**Separating bulk and surface conduction under a coplanar line**

**Readings**

Three coplanar lines lie on silicon covered by SiO₂. The oxide holds 10¹¹ positive fixed charges per cm². Each line has a strip of width w between two gaps of width s. The effective resistivity ρ_eff is that of a uniform substrate giving the same shunt conductance per unit length. The readings below are made for this exercise and rounded; their errors are independent, with a relative standard error r = 2 %.

Line 1: w = s = 20 µm, ρ_eff = 156 Ω cm
Line 2: w = s = 200 µm, ρ_eff = 1210 Ω cm
Line 3: w = 100 µm, s = 50 µm, ρ_eff = 450 Ω cm

Find the bulk resistivity ρ = 1/σ, the surface sheet conductance G_sh and the electron mobility μ in the surface layer from lines 1 and 2. Then test the model on line 3.

**Model**

The metal is thin and perfectly conducting, the grounds extend to infinity sideways, and the silicon fills a half-space. The fields are quasi-static. The oxide is an RF short, so the silicon surface under each electrode has that electrode's potential. In the gaps, the sheet and the bulk carry current side by side without exchanging any.

Let b be the distance between the two ground edges, the strip and both gaps included. Let k = w/b, k' = √(1 − k²) and K(k) = ∫₀^{π/2} dθ/√(1 − k² sin²θ). With z the complex coordinate in the cross-section, measured from the strip's centre, and t = 2z/w, the strip edges lie at t = ±1 and the ground edges at t = ±1/k. The map

W = ∫₀^t du/√[(1 − u²)(1 − k²u²)]

takes the half-plane to a rectangle. The strip becomes one side, each half of it having length K(k); the grounds become the opposite side, at distance K(k'). The gaps become the other two sides, which no bulk current crosses. A conformal map preserves conductance per unit length, so the bulk contributes 2σK(k)/K(k').

Each gap adds a sheet path of conductance G_sh/s per unit length, and the two gaps are in parallel:

G' = 2[σK(k)/K(k') + G_sh/s].

A uniform substrate of conductivity σ_eff would give 2σ_eff K(k)/K(k'). Equating the two expressions yields

σ_eff = σ + κG_sh/s, κ = K(k')/K(k), ρ_eff = 1/σ_eff.

**Inversion**

Lines 1 and 2 share k = 1/3 and hence κ = 1.563. Write σ₁ and σ₂ for their effective conductivities, the reciprocals of the readings: σ₁ = 0.00641 S/cm and σ₂ = 8.26 × 10⁻⁴ S/cm. Multiplying each equation by its gap gives sᵢσᵢ = sᵢσ + κG_sh. Subtraction removes the surface term:

σ = (s₂σ₂ − s₁σ₁)/(s₂ − s₁).

Subtracting the original equations removes the bulk term:

G_sh = s₁s₂(σ₁ − σ₂)/[κ(s₂ − s₁)].

The results are ρ = 4850 Ω cm and G_sh = 7.94 µS per square.

To obtain a mobility, assume that each fixed charge is balanced by one mobile electron in the sheet. With N the fixed-charge density and q the elementary charge, G_sh = qNμ, so μ = 495 cm²/(V s).

**Propagation of errors**

To first order, a relative error in ρ_eff produces an equal and opposite relative error in σ_eff. The standard error of σᵢ is therefore rσᵢ. Differentiating the inversion formulas and adding independent variances gives

u(σ) = r√(s₁²σ₁² + s₂²σ₂²)/(s₂ − s₁),
u(G_sh) = r s₁s₂√(σ₁² + σ₂²)/[κ(s₂ − s₁)].

The same readings enter both results, so their errors have the covariance

C = −r²s₁s₂(s₁σ₁² + s₂σ₂²)/[κ(s₂ − s₁)²].

Substituting the model for σ₁ and σ₂ exposes the amplification of error in the bulk value:

u(σ)/σ = r√[(s₁σ + κG_sh)² + (s₂σ + κG_sh)²]/[(s₂ − s₁)σ].

The surface term cancels from the difference that determines σ, but its contribution to the error remains. Here the relative error is 11.3 % for σ and 2.32 % for G_sh. Thus

ρ = 4850 ± 548 Ω cm,
G_sh = 7.94 ± 0.18 µS per square,
μ = 495 ± 11.5 cm²/(V s),

with N taken as free of error.

**Test on line 3**

Line 3 has k = 1/2 and κ₃ = 1.279. With a = κ₃/s₃, its predicted conductivity is σ₃ = σ + aG_sh, with variance

u²(σ₃) = u²(σ) + a²u²(G_sh) + 2aC.

The prediction is ρ_eff = 447 ± 6.93 Ω cm. It differs from the reading by 2.91 Ω cm, less than the combined standard error of 11.4 Ω cm. The third reading is therefore consistent with the model.

The test on line 3 asks whether its reading falls on the curve fixed by lines 1 and 2, shown here as ρ_eff against s/κ with σ and G_sh held at their inferred values. The third reading lies close to this curve. All three readings lie to the left of s/κ = G_sh/σ = 385 µm, where the surface-only and bulk-only limits cross, so the bulk value is inferred from lines in which the surface carries most of the current.

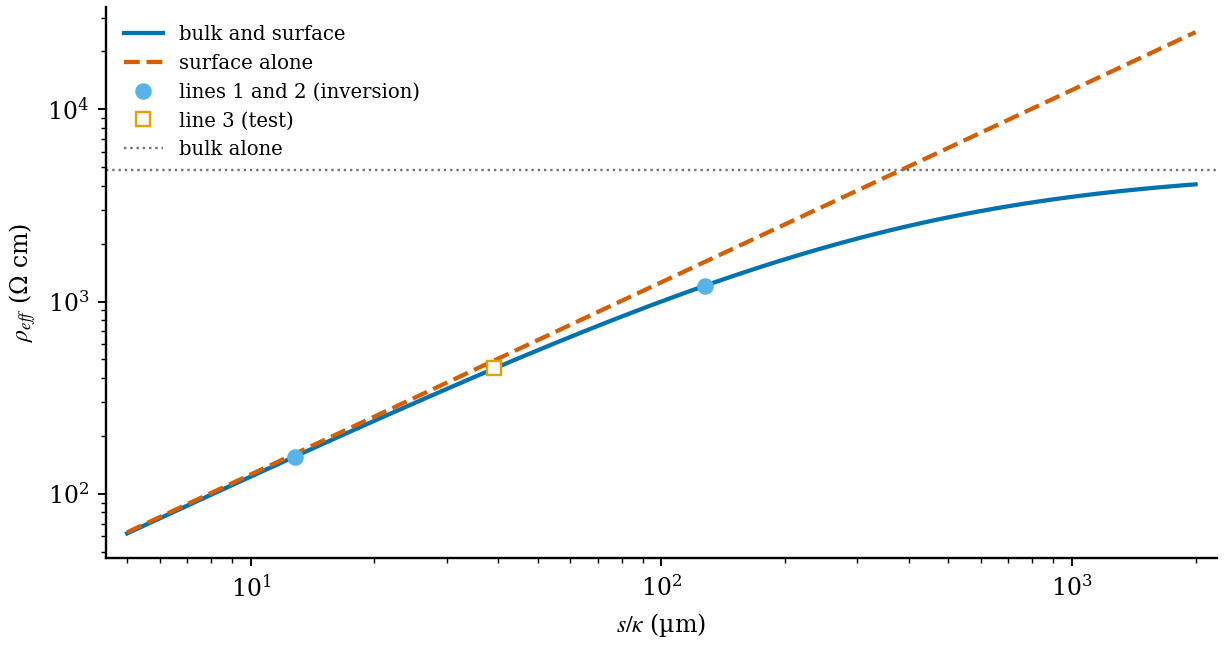

**Values behind the readings**

The readings were made from a bulk resistivity of 5000 Ω cm and an assumed mobility of 500 cm²/(V s), with scatter added. Both inferred values agree with these within one standard error.